\section*{Convergence factor of a device solver that omits mobility derivatives}

A Newton solver for device equations needs the derivative of the current with respect to the field. If the mobility is treated as a constant during the linear solve and updated afterwards, one term of that derivative is missing. For a uniform resistor driven by a fixed current, the cost can be calculated in closed form: with the mobility law below, each iteration multiplies the field error by the ratio of drift speed to saturation speed.

\subsection*{1. Premises and conventions}

The resistor is one-dimensional, isothermal and in steady state. Its electron density $n$ is uniform and held fixed, holes are left out, and the diffusion current vanishes because $n$ has no gradient. The elementary charge $q$ is positive. The field $E\ge 0$ and the current density $J>0$ are counted along the direction of current flow, and $v\ge 0$ is the drift speed. Then
\begin{equation}
J=q\,n\,v(E),\qquad v(E)=\mu(E)\,E .
\label{eq:current}
\end{equation}
The mobility falls with field according to
\begin{equation}
\mu(E)=\frac{\mu_0}{1+E/E_c},
\label{eq:mobility}
\end{equation}
with low-field mobility $\mu_0>0$ and critical field $E_c>0$. The drift speed is therefore
\begin{equation}
v(E)=\mu_0E_c\,\frac{E/E_c}{1+E/E_c}.
\label{eq:speed}
\end{equation}
The fraction increases with $E$ and tends to 1 as $E\to\infty$, so the saturation speed is $v_{\mathrm{sat}}=\mu_0E_c$. Two dimensionless quantities carry the rest of the derivation:
\begin{equation}
x=\frac{E}{E_c},\qquad r=\frac{J}{q\,n\,v_{\mathrm{sat}}}.
\label{eq:scaled}
\end{equation}
The current $J$ is prescribed, so $r$ is a known number during the iteration.

\subsection*{2. The solution that the iteration must find}

Inserting \eqref{eq:speed} into \eqref{eq:current} and dividing by $q\,n\,v_{\mathrm{sat}}$ gives
\begin{equation}
\frac{x}{1+x}=r .
\label{eq:scaledproblem}
\end{equation}
The left side lies below 1 for every finite $x\ge0$. A solution thus requires $r<1$, and it is then
\begin{equation}
x_*=\frac{r}{1-r},\qquad E_*=E_c\,\frac{r}{1-r}.
\label{eq:solution}
\end{equation}
At this solution $J=q\,n\,v(E_*)$, and hence
\begin{equation}
r=\frac{v(E_*)}{v_{\mathrm{sat}}}.
\label{eq:ratio}
\end{equation}
The prescribed current, measured in units of $q\,n\,v_{\mathrm{sat}}$, equals the solution's drift speed in units of the saturation speed.

\subsection*{3. What the incomplete Jacobian does}

Write the residual of the current equation as
\begin{equation}
F(E)=q\,n\,\mu(E)\,E-J .
\end{equation}
Its complete derivative has two terms,
\begin{equation}
F'(E)=q\,n\,\mu(E)+q\,n\,E\,\frac{d\mu}{dE}.
\label{eq:fullderivative}
\end{equation}
Leaving out the mobility derivative keeps the first term. The step from iterate $E_k$ to $E_{k+1}$ becomes
\begin{equation}
E_{k+1}=E_k-\frac{q\,n\,\mu(E_k)E_k-J}{q\,n\,\mu(E_k)}
=\frac{J}{q\,n\,\mu(E_k)} .
\label{eq:lagged}
\end{equation}
The old field cancels except inside the mobility. Omitting the derivative from the Jacobian and lagging the mobility by one iteration are therefore the same method for this problem.

With \eqref{eq:mobility}, the reciprocal mobility is linear in the field, and \eqref{eq:lagged} reads
\begin{equation}
x_{k+1}=r\,(1+x_k).
\label{eq:map}
\end{equation}
The solution satisfies $x_*=r(1+x_*)$. Subtracting this from \eqref{eq:map} yields the central result:
\begin{equation}
x_{k+1}-x_*=r\,(x_k-x_*),
\qquad
\frac{E_{k+1}-E_*}{E_k-E_*}=\frac{v(E_*)}{v_{\mathrm{sat}}}
=\frac{J}{q\,n\,v_{\mathrm{sat}}},
\label{eq:main}
\end{equation}
where the quotient is formed for $E_k\ne E_*$. No expansion in the error was made. The factor holds from the first step and for any starting field $E_0\ge0$. Since $0<r<1$, the iteration converges, and the error keeps its sign.

Starting from zero field, repeated use of \eqref{eq:map} gives
\begin{equation}
x_k=\sum_{j=1}^{k}r^j .
\end{equation}
If a current with $r=1$ is prescribed, this sum is $x_k=k$; if $r>1$, it grows still faster. In both cases the field rises without bound, in agreement with the absence of a solution found in Section 2.

\subsection*{4. How the iteration stalls near saturation}

Define the relative error $\delta_k=1-E_k/E_*$. A start from zero field has $\delta_0=1$, and \eqref{eq:main} gives $\delta_k=r^k$. The number of iterations per factor of ten in the error is
\begin{equation}
S=\frac{\ln 10}{\ln(1/r)}=\frac{\ln 10}{\ln(1+E_c/E_*)},
\label{eq:decade}
\end{equation}
where $1/r=1+1/x_*$ follows from \eqref{eq:scaledproblem}. For positive $u$, $\ln(1+u)<u$. With $u=E_c/E_*$ this gives
\begin{equation}
S>\frac{E_*}{E_c}\,\ln 10 .
\end{equation}
Because $\ln(1+u)/u\to1$ as $u\to0$, the ratio of the two sides tends to 1 as $E_*/E_c\to\infty$. Deep in saturation, the iteration count thus grows in proportion to the field.

The same factor affects the stopping test. From \eqref{eq:map} and \eqref{eq:solution},
\begin{equation}
E_*-E_{k+1}=\frac{r}{1-r}\,(E_{k+1}-E_k)
=\frac{E_*}{E_c}\,(E_{k+1}-E_k).
\label{eq:stopping}
\end{equation}
To verify the first equality, put $d=E_*-E_k$. The new error is $rd$, while the update is $E_{k+1}-E_k=d-rd=(1-r)d$; their ratio is $r/(1-r)$. When $E_*>E_c$, the remaining error is larger than the last update. A solver that stops when the update falls below a tolerance then accepts an error up to $E_*/E_c$ times that tolerance.

The regular decay also offers a remedy. Let $\Delta_k=E_{k+1}-E_k$. Two successive updates satisfy $\Delta_{k+1}=r\Delta_k$, and $\Delta_k=(1-r)(E_*-E_k)$. Hence, for $\Delta_k\neq0$,
\begin{equation}
E_*=E_k+\frac{\Delta_k}{1-r}
=E_k-\frac{\Delta_k^2}{\Delta_{k+1}-\Delta_k}.
\label{eq:aitken}
\end{equation}
Two lagged steps followed by this extrapolation give the solution of the uniform problem in exact arithmetic.

\subsection*{5. What the missing derivative buys}

With the complete derivative, the scaled residual is $x/(1+x)-r$ and its derivative is $1/(1+x)^2$. Newton's step is
\begin{equation}
x_{k+1}=x_k-\left(\frac{x_k}{1+x_k}-r\right)(1+x_k)^2
=r(1+x_k)^2-x_k^2 .
\label{eq:newton}
\end{equation}
Expand the square and replace $r$ by $(1-r)x_*$ in the terms that are linear and constant in $x_k$:
\begin{equation}
x_{k+1}=-(1-r)\left(x_k^2-2x_*x_k-x_*\right).
\end{equation}
Now subtract $x_*$. Since $1/(1-r)=1+x_*$, one may write $x_*=(1-r)(x_*+x_*^2)$, and the bracket becomes a complete square:
\begin{equation}
x_{k+1}-x_*=-(1-r)\,(x_k-x_*)^2 .
\label{eq:newtonerror}
\end{equation}
In terms of the relative error, $x_k-x_*=-x_*\delta_k$. Using $(1-r)x_*=r$ gives
\begin{equation}
\delta_{k+1}=r\,\delta_k^2 .
\end{equation}
For a start at zero field, $\delta_0=1$, and induction gives
\begin{equation}
\delta_k=r^{\,2^k-1}.
\label{eq:newtoncount}
\end{equation}
The induction step is $r\,(r^{2^k-1})^2=r^{2^{k+1}-1}$. All these errors lie between 0 and 1, so the iterates stay in the range $0\le E_k<E_*$, where the mobility law was stated.

Comparison with $\delta_k=r^k$ shows that $k$ complete Newton steps from zero field reach the same error as $2^k-1$ lagged steps. For a relative tolerance $\tau$ with $0<\tau<1$, the required counts are the smallest integers satisfying
\begin{equation}
k_{\mathrm{lag}}\ge\frac{\ln(1/\tau)}{\ln(1/r)},\qquad
k_{\mathrm{Newton}}\ge\log_2\!\left(1+\frac{\ln(1/\tau)}{\ln(1/r)}\right).
\label{eq:counts}
\end{equation}

\subsection*{6. The same factor on a mesh}

Divide the resistor into cells of lengths $h_i$ and total length $L$, with one field $E_i$ per cell. Let a superscript $(k)$ count iterations. Without mobility derivatives, the linearised current in cell $i$ is
\begin{equation}
J_i^{(k+1)}=q\,n\,\mu(E_i^{(k)})\,E_i^{(k+1)} .
\label{eq:cell}
\end{equation}
Current balance at the interior nodes makes this quantity equal in all cells.

\emph{Current drive.} The common value is the prescribed $J$. Each cell then obeys \eqref{eq:map} separately, with the same $r$. The convergence factor is independent of the number and lengths of the cells.

\emph{Voltage drive.} Now $\sum_i h_iE_i=V$ is prescribed, with $V>0$, and the mean field is $\bar E=V/L$. Let the starting fields be non-negative and satisfy the voltage condition. With \eqref{eq:mobility}, equation \eqref{eq:cell} becomes
\begin{equation}
E_i^{(k+1)}=\frac{J^{(k+1)}}{q\,n\,\mu_0}
\left(1+\frac{E_i^{(k)}}{E_c}\right).
\label{eq:voltagefield}
\end{equation}
Multiply by $h_i/L$ and sum. Both the old and the new fields have mean $\bar E$, so
\begin{equation}
J^{(k+1)}=\frac{q\,n\,\mu_0\bar E}{1+\bar E/E_c}=q\,n\,v(\bar E).
\end{equation}
The terminal current is correct after the first linear solve. Subtracting the averaged equation from \eqref{eq:voltagefield} gives
\begin{equation}
E_i^{(k+1)}-\bar E=\frac{v(\bar E)}{v_{\mathrm{sat}}}
\left(E_i^{(k)}-\bar E\right).
\end{equation}
A uniform start has no deviation and is already the solution. A non-uniform start loses its deviations at the rate $v/v_{\mathrm{sat}}$, although the terminal current no longer changes. A converged terminal current is therefore no proof of a converged field.

\subsection*{7. Other mobility laws}

For a differentiable positive mobility, the lagged map under current drive is $g(E)=J/[q\,n\,\mu(E)]$. At a solution $E_*>0$, differentiation and $J=q\,n\,\mu(E_*)E_*$ give
\begin{equation}
g'(E_*)=-\frac{J}{q\,n\,\mu^2}\frac{d\mu}{dE}\bigg|_{E_*}
=-\frac{E_*}{\mu(E_*)}\frac{d\mu}{dE}\bigg|_{E_*}.
\label{eq:general}
\end{equation}
By \eqref{eq:fullderivative}, this is minus the ratio of the omitted to the retained part of the Jacobian. If the derivative of $g$ is continuous and $|g'(E_*)|<1$, a sufficiently close start converges, and the quotient of successive non-zero errors tends to $g'(E_*)$.

As an application, take
\begin{equation}
\mu(E)=\mu_0\left[1+(E/E_c)^\beta\right]^{-1/\beta},\qquad \beta>0,
\end{equation}
which again has $v_{\mathrm{sat}}=\mu_0E_c$. Equation \eqref{eq:general} gives
\begin{equation}
g'(E_*)=\frac{x_*^\beta}{1+x_*^\beta}
=\left(\frac{v(E_*)}{v_{\mathrm{sat}}}\right)^{\beta}.
\end{equation}
The second equality follows by raising $v/v_{\mathrm{sat}}=x(1+x^\beta)^{-1/\beta}$ to the power $\beta$. For $\beta=1$ the earlier factor returns. For every $\beta>0$, the local factor tends to 1 as the speed approaches saturation.

\subsection*{8. Numerical illustration: a lightly doped silicon model at low temperature}

Consider a model of lightly doped n-type silicon at 77 K, with a solution field of 2000 V/cm. The assumed parameters are an electron density of 10¹⁴ cm$^{-3}$, a low-field mobility of 2 × 10⁴ cm$^2$/(V\,s) and a saturation speed of 1.3 × 10⁷ cm/s. The temperature enters through these assumed values, and the results below belong to the model.

The critical field is $E_c=v_{\mathrm{sat}}/\mu_0=$ 650 V/cm. Equation \eqref{eq:speed} gives a drift speed of 9.81 × 10⁶ cm/s, and the current density that must be prescribed is 157 A/cm$^2$. The convergence factor follows as
\[
r=\frac{J}{q\,n\,v_{\mathrm{sat}}}=\text{0.755} .
\]
Both methods start from zero field. Their relative errors $\delta_k$ are:

\begin{center}
\begin{tabular}{ccc}
\hline
Step $k$ & Lagged mobility, $r^k$ & Complete Newton, $r^{2^k-1}$\\
\hline
1 & 0.755 & 0.755\\
2 & 0.570 & 0.430\\
3 & 0.430 & 0.139\\
4 & 0.324 & 0.0147\\
5 & 0.245 & 1.63 × 10⁻⁴\\
6 & 0.185 & 2.00 × 10⁻⁸\\
\hline
\end{tabular}
\end{center}

The lagged method needs 8.18 iterations per factor of ten. For a relative field tolerance of 10⁻⁶, equation \eqref{eq:counts} gives 50 lagged steps and 6 complete Newton steps. By \eqref{eq:stopping}, the error left after a lagged step is 3.08 times the update just made.

The plot below shows the two bounds of \eqref{eq:counts}, before rounding up to whole steps, against the solution field $E_*$, for a start from zero field with $\tau=$ 10⁻⁶ and $E_c=$ 650 V/cm held fixed. Well above $E_c$ the lagged count merges with the line $(E_*/E_c)\ln(1/\tau)$ and grows in proportion to the field, while the Newton count rises only slowly.

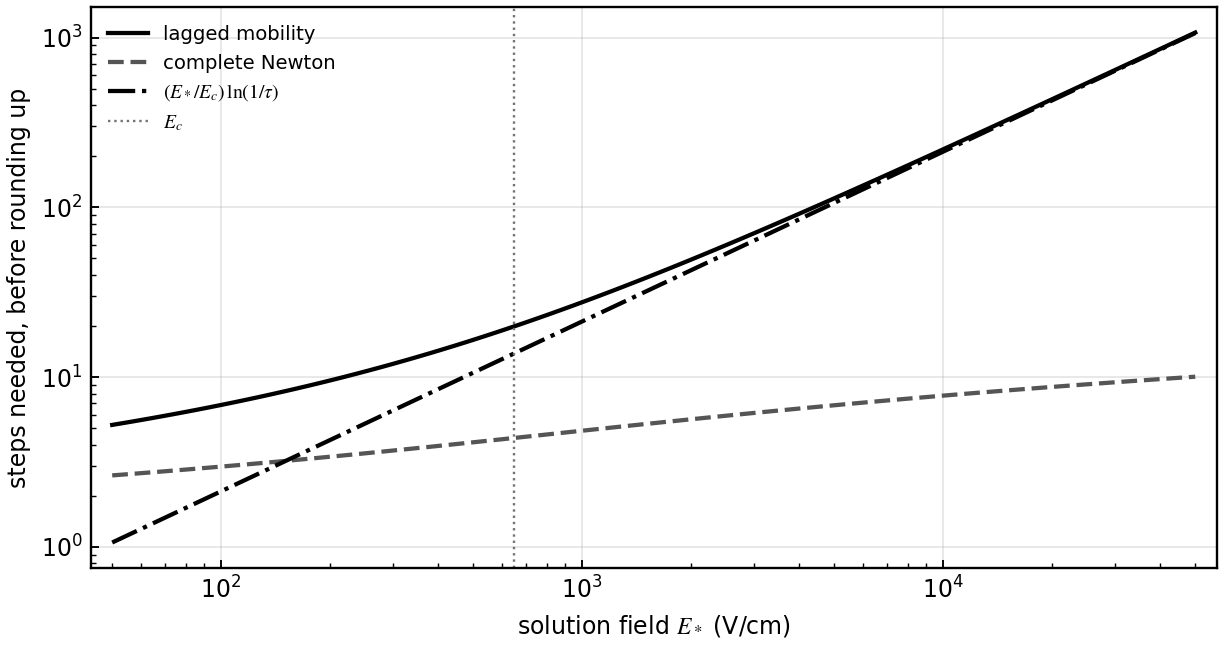

The extrapolation can be followed by hand. The first two lagged fields are 491 V/cm and 861 V/cm. With $E_0=0$, equation \eqref{eq:aitken} becomes
\begin{equation}
E_*=\frac{E_1^2}{2E_1-E_2},
\end{equation}
which returns 2000 V/cm, the solution field of the model.